\section*{The neutral Thomas--Fermi atom: one equation, one length}

\subsection*{Premises and conventions}

A point nucleus of charge number $Z$ sits at the origin, surrounded by $Z$ electrons. The aim is to find their density $n$ and to show that a single function describes it for every $Z$. Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in units of the Bohr radius $a_0$. The electrostatic potential $\phi$ is positive near the nucleus and tends to zero at infinity. An electron has charge $-1$ and potential energy $-\phi$.

The derivation rests on four premises.
\begin{enumerate}
\item The electrons are nonrelativistic and at zero temperature. At each point they fill momentum space like a uniform free-electron gas, with two spin states per orbital state.
\item Each electron feels the electrostatic potential of the nucleus and of the mean electron density. Exchange and correlation are left out.
\item The density is spherically symmetric, and the atom is neutral:
\begin{equation}
\int_0^\infty 4\pi s^2 n(s)\,ds=Z .
\label{neutral}
\end{equation}
\item A density that satisfies these conditions self-consistently exists.
\end{enumerate}

Keep a sheet of paper beside you. At each ``Predict'', write down your answer before you read on.

\subsection*{Step 1. From density to potential}

Divide the electron cloud into thin spherical shells. A shell of radius $s$ and thickness $ds$ carries the charge $-4\pi s^2 n(s)\,ds$.

\textbf{Predict.} What potential does this shell produce at radius $r$, inside and outside?

By the shell theorem, a uniform shell of charge $q$ gives $q/r$ outside and the constant $q/s$ inside. Adding the nucleus and all the shells gives
\begin{equation}
\phi(r)=\frac{Z}{r}-\frac1r\int_0^r4\pi s^2n(s)\,ds-\int_r^\infty4\pi s\,n(s)\,ds .
\label{shells}
\end{equation}
Multiply by $r$ and replace $Z$ by the integral in (\ref{neutral}). The part of that integral from $0$ to $r$ cancels the second term. With the abbreviation $U(r)=r\phi(r)$, what remains is
\begin{equation}
U(r)=\int_r^\infty4\pi s\,(s-r)\,n(s)\,ds .
\label{U}
\end{equation}

The integrand is nowhere negative, so $\phi\ge0$ at every radius. Two limits also follow.

\textbf{Predict.} What are $U(0)$ and $U(\infty)$?

As $r$ decreases to zero, the integrand, taken as zero for $s<r$, grows monotonically to $4\pi s^2n(s)$. By monotone convergence, $U$ tends to the full integral (\ref{neutral}). For large $r$, the inequality $s(s-r)\le s^2$ bounds $U$ by the number of electrons outside $r$, which tends to zero. Hence
\begin{equation}
U(0)=Z,\qquad U(\infty)=0 .
\label{Ubc}
\end{equation}
The first limit describes the bare nucleus, and the second expresses neutrality.

\subsection*{Step 2. From potential to density}

At radius $r$, an electron of momentum $p$ has energy $p^2/2-\phi(r)$. States are filled up to a common energy $\mu$. If $\mu$ differed between two places, moving an electron from the higher filling level to the lower one would reduce the energy, so the state would not be the ground state. The largest local momentum $p_F$ therefore obeys
\begin{equation}
\frac{p_F^2}{2}=\phi(r)+\mu
\label{fermi}
\end{equation}
where the right side is positive. Elsewhere the density is zero.

\textbf{Predict.} Which power of $p_F$ gives the density?

With $\hbar=1$, there are $2/(2\pi)^3$ states per unit volume of position and momentum space, spin included. The filled region of momentum space is a sphere, so
\begin{equation}
n=\frac{2}{(2\pi)^3}\int_0^{p_F}4\pi p^2\,dp
=\frac{p_F^3}{3\pi^2}
=\frac{[2(\phi+\mu)]^{3/2}}{3\pi^2}.
\label{nmu}
\end{equation}

\subsection*{Step 3. Fixing the filling level}

\textbf{Predict.} Does neutrality leave $\mu$ free?

Try the two signs in turn.

Suppose first that $\mu>0$. Since $\phi\ge0$, equation (\ref{nmu}) gives a density of at least $(2\mu)^{3/2}/(3\pi^2)$ everywhere. The number of electrons would then be infinite, contrary to (\ref{neutral}).

Now suppose that $\mu<0$. Since $\phi$ tends to zero, $\phi+\mu$ is negative at large $r$, and the density vanishes there. Let $R$ be the smallest radius beyond which there are no electrons. It is positive, because the atom contains electrons. Equation (\ref{U}) gives $\phi(R)=0$. By continuity, $\phi+\mu$ is still negative just inside $R$, so the density vanishes there as well. This contradicts the choice of $R$ as the smallest such radius.

Both signs are excluded, so $\mu=0$ and
\begin{equation}
n=\frac{(2\phi)^{3/2}}{3\pi^2}.
\label{n}
\end{equation}

\subsection*{Step 4. Closing the loop}

The density depends on the potential through (\ref{n}), and the potential on the density through (\ref{U}). Differentiation turns this pair into one differential equation.

\textbf{Predict.} When you differentiate (\ref{U}), what does the moving lower limit contribute?

It contributes nothing, because the factor $s-r$ vanishes at $s=r$. Differentiating the integrand, and then differentiating once more, gives
\begin{equation}
U'(r)=-\int_r^\infty4\pi s\,n(s)\,ds,
\qquad
U''(r)=4\pi r\,n(r).
\label{poisson}
\end{equation}
The second relation is Poisson's equation $\nabla^2\phi=4\pi n$ for $r>0$, since a spherical function satisfies $\nabla^2\phi=(r\phi)''/r$. The sign on the right is positive because the electron charge density is $-n$.

\subsection*{Step 5. Choosing the unit of length}

Define a dimensionless radius $x$ and a dimensionless screening function $\chi$ by
\begin{equation}
r=bx,\qquad \phi(r)=\frac{Z}{r}\,\chi(x),
\label{scaled}
\end{equation}
with a length $b$ still to be chosen. Then $U=Z\chi$, and two derivatives with respect to $r$ give $U''=Z\chi''/b^2$, where the primes on $\chi$ refer to $x$. Equations (\ref{poisson}) and (\ref{n}) become
\begin{equation}
\frac{Z}{b^2}\,\chi''
=4\pi bx\,\frac{1}{3\pi^2}\left(\frac{2Z\chi}{bx}\right)^{3/2}.
\label{insert}
\end{equation}

\textbf{Predict.} Collect the powers of $Z$, $b$ and $x$. What coefficient multiplies $\chi^{3/2}/x^{1/2}$?

Multiply by $b^2/Z$. The charge enters as $Z^{3/2}/Z=Z^{1/2}$, the length as $b^3/b^{3/2}=b^{3/2}$, and the radius as $x/x^{3/2}=x^{-1/2}$. The numerical factor is $4\cdot2^{3/2}/(3\pi)=8\sqrt2/(3\pi)$. Therefore
\begin{equation}
\chi''=\left[\frac{8\sqrt2}{3\pi}\,Z^{1/2}b^{3/2}\right]\frac{\chi^{3/2}}{x^{1/2}} .
\label{bracket}
\end{equation}
The bracket is a constant, and $b$ is free. Choose $b$ so that the bracket equals one:
\begin{equation}
b^{3/2}=\frac{3\pi}{8\sqrt2\,Z^{1/2}} .
\label{b32}
\end{equation}
Raise this to the power $2/3$. Since $(8\sqrt2)^{2/3}=2^{7/3}=2\cdot4^{2/3}$, restoring the Bohr radius gives
\begin{equation}
b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{Z^{1/3}} .
\label{b}
\end{equation}
The numerical coefficient of $a_0Z^{-1/3}$ is 0.8853. The differential equation and the limits (\ref{Ubc}) now read
\begin{equation}
\chi''=\frac{\chi^{3/2}}{x^{1/2}},\qquad
\chi(0)=1,\qquad \chi(\infty)=0 .
\label{TF}
\end{equation}
This is the Thomas--Fermi equation for the neutral atom.

\subsection*{Step 6. Why the function is universal}

The charge $Z$ has disappeared from (\ref{TF}). To conclude that all neutral atoms share the same $\chi$, you also need to know that the problem has no second solution.

\textbf{Predict.} Suppose $\chi_1$ and $\chi_2$ are two nonnegative solutions. What sign does the second derivative of their difference have where $\chi_1>\chi_2$?

Let $w=\chi_1-\chi_2$. Subtracting the two equations gives
\begin{equation}
w''=\frac{\chi_1^{3/2}-\chi_2^{3/2}}{x^{1/2}},
\label{w}
\end{equation}
which is positive wherever $w$ is positive. The boundary conditions make $w$ vanish at both ends. If $w$ were positive somewhere, it would reach a positive maximum at some finite $x>0$. At a maximum $w''\le0$, in contradiction to (\ref{w}). Exchanging the two solutions excludes negative values of $w$. Hence $w=0$, and the solution is unique.

The function $\chi(x)$ is therefore the same for every $Z$, and the charge sets the length scale through $b\propto Z^{-1/3}$. Multiplying $Z$ by eight halves $b$.

\textbf{Predict.} Does this atom have a sharp edge?

Suppose $\chi$ vanished at a finite $x_0>0$. By (\ref{U}) there would be no electrons beyond $x_0$, and by (\ref{poisson}) the slope $\chi'(x_0)$ would vanish too. The zero function has the same value and slope at $x_0$ and satisfies the same differential equation. For $x>0$ the right side of that equation is continuously differentiable in $\chi\ge0$, so the initial-value problem has one solution. Then $\chi$ would be zero for all $x>0$, which contradicts $\chi(0)=1$. The density is thus positive at every finite radius.

\subsection*{Step 7. The density and the electron count}

Insert (\ref{scaled}) into (\ref{n}):
\begin{equation}
n=\frac{1}{3\pi^2}\,\frac{(2Z)^{3/2}}{b^{3/2}}\left(\frac{\chi}{x}\right)^{3/2}.
\label{nb}
\end{equation}

\textbf{Predict.} Which power of $Z$ appears once $b$ is eliminated?

Equation (\ref{b32}) gives $b^{-3/2}=8\sqrt2\,Z^{1/2}/(3\pi)$. With $(2Z)^{3/2}=2\sqrt2\,Z^{3/2}$, the product of the two factors is $32Z^2/(3\pi)$. Hence, in units of $a_0^{-3}$,
\begin{equation}
n=\frac{32Z^2}{9\pi^3}\left(\frac{\chi(x)}{x}\right)^{3/2}.
\label{nfinal}
\end{equation}
At a fixed value of $x$, the density grows as $Z^2$.

The number of electrons outside radius $r$ needs no further integration. Combining (\ref{U}) with the first relation in (\ref{poisson}) gives
\begin{equation}
\int_r^\infty4\pi s^2n(s)\,ds=U-rU'=Z\,[\chi(x)-x\chi'(x)] .
\label{outside}
\end{equation}
The fraction of electrons outside $r=bx$ is therefore $\chi-x\chi'$, the same function of $x$ for every neutral atom. This gives $b$ its meaning as a screening length: equal fractions of the electrons lie outside equal multiples of $b$.

\subsection*{Check the coefficient yourself}

A power law tests the factor in $b$ without the full solution. Try $\chi_s=A/x^3$ in the differential equation.

\textbf{Predict.} Which positive $A$ works?

The left side is $12A/x^5$, and the right side is $A^{3/2}/x^5$. They agree for $A=12^2$. This function diverges at the origin, so it violates $\chi(0)=1$ and does not describe the atom. It does satisfy the differential equation, and that suffices for the test.

Return to the unscaled potential $\phi_s=12^2Zb^3/r^4$. Poisson's equation with the density (\ref{n}) requires
\begin{equation}
\frac{12^3Zb^3}{r^6}
=\frac{4}{3\pi}\,\frac{2^{3/2}\,12^3\,Z^{3/2}\,b^{9/2}}{r^6}.
\label{check}
\end{equation}
Cancelling common factors leaves $1=8\sqrt2\,Z^{1/2}b^{3/2}/(3\pi)$, which is condition (\ref{b32}) again.

\subsection*{Numerical illustration: aluminium}

Take a free neutral aluminium atom, $Z=13$. Equation (\ref{b}) gives a screening length of 0.377 $a_0$, or 19.9 pm.

To compare it with the L shell, you need a definition of the shell radius. Model a 2p electron by a hydrogenic orbital with an assumed effective charge number $Z_L=9$. Its radial function is proportional to $r\,e^{-Z_Lr/2}$ in atomic units. Define the L-shell radius $r_L$ as the radius where the radial probability density is largest.

\textbf{Predict.} Where is that maximum?

The radial probability density is the squared radial function times $r^2$, so
\begin{equation}
P(r)\propto r^4e^{-Z_Lr},\qquad
P'(r)\propto r^3(4-Z_Lr)e^{-Z_Lr}.
\label{P}
\end{equation}
The derivative changes from positive to negative at
\begin{equation}
r_L=\frac{4a_0}{Z_L}.
\label{rL}
\end{equation}
For the assumed effective charge, $r_L$ is 0.444 $a_0$, or 23.5 pm. The ratio of the two lengths is
\begin{equation}
x_L=\frac{r_L}{b}=1.18.
\label{xL}
\end{equation}
In this model the L-shell radius of aluminium is larger than the screening length.

How does this ordering depend on the assumed charge? By (\ref{rL}), $r_L$ exceeds $b$ as long as $Z_L<4a_0/b$. For aluminium this limit is 10.6, and the assumed value lies below it.

The L-shell radius $r_L$ is plotted against the effective charge number $Z_L$, with the nuclear charge held at $Z=13$, so that the screening length $b$ is a horizontal line. The curve falls as $Z_L$ grows and crosses this line at $Z_L=4a_0/b$. The assumed value $Z_L=9$ lies to the left of the crossing, where $r_L$ is larger than $b$.

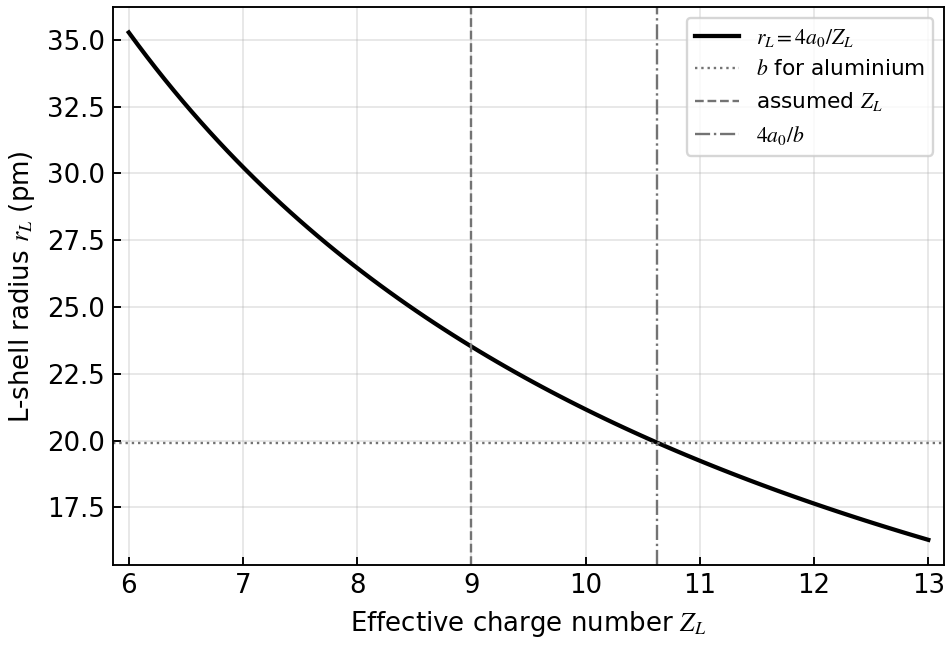

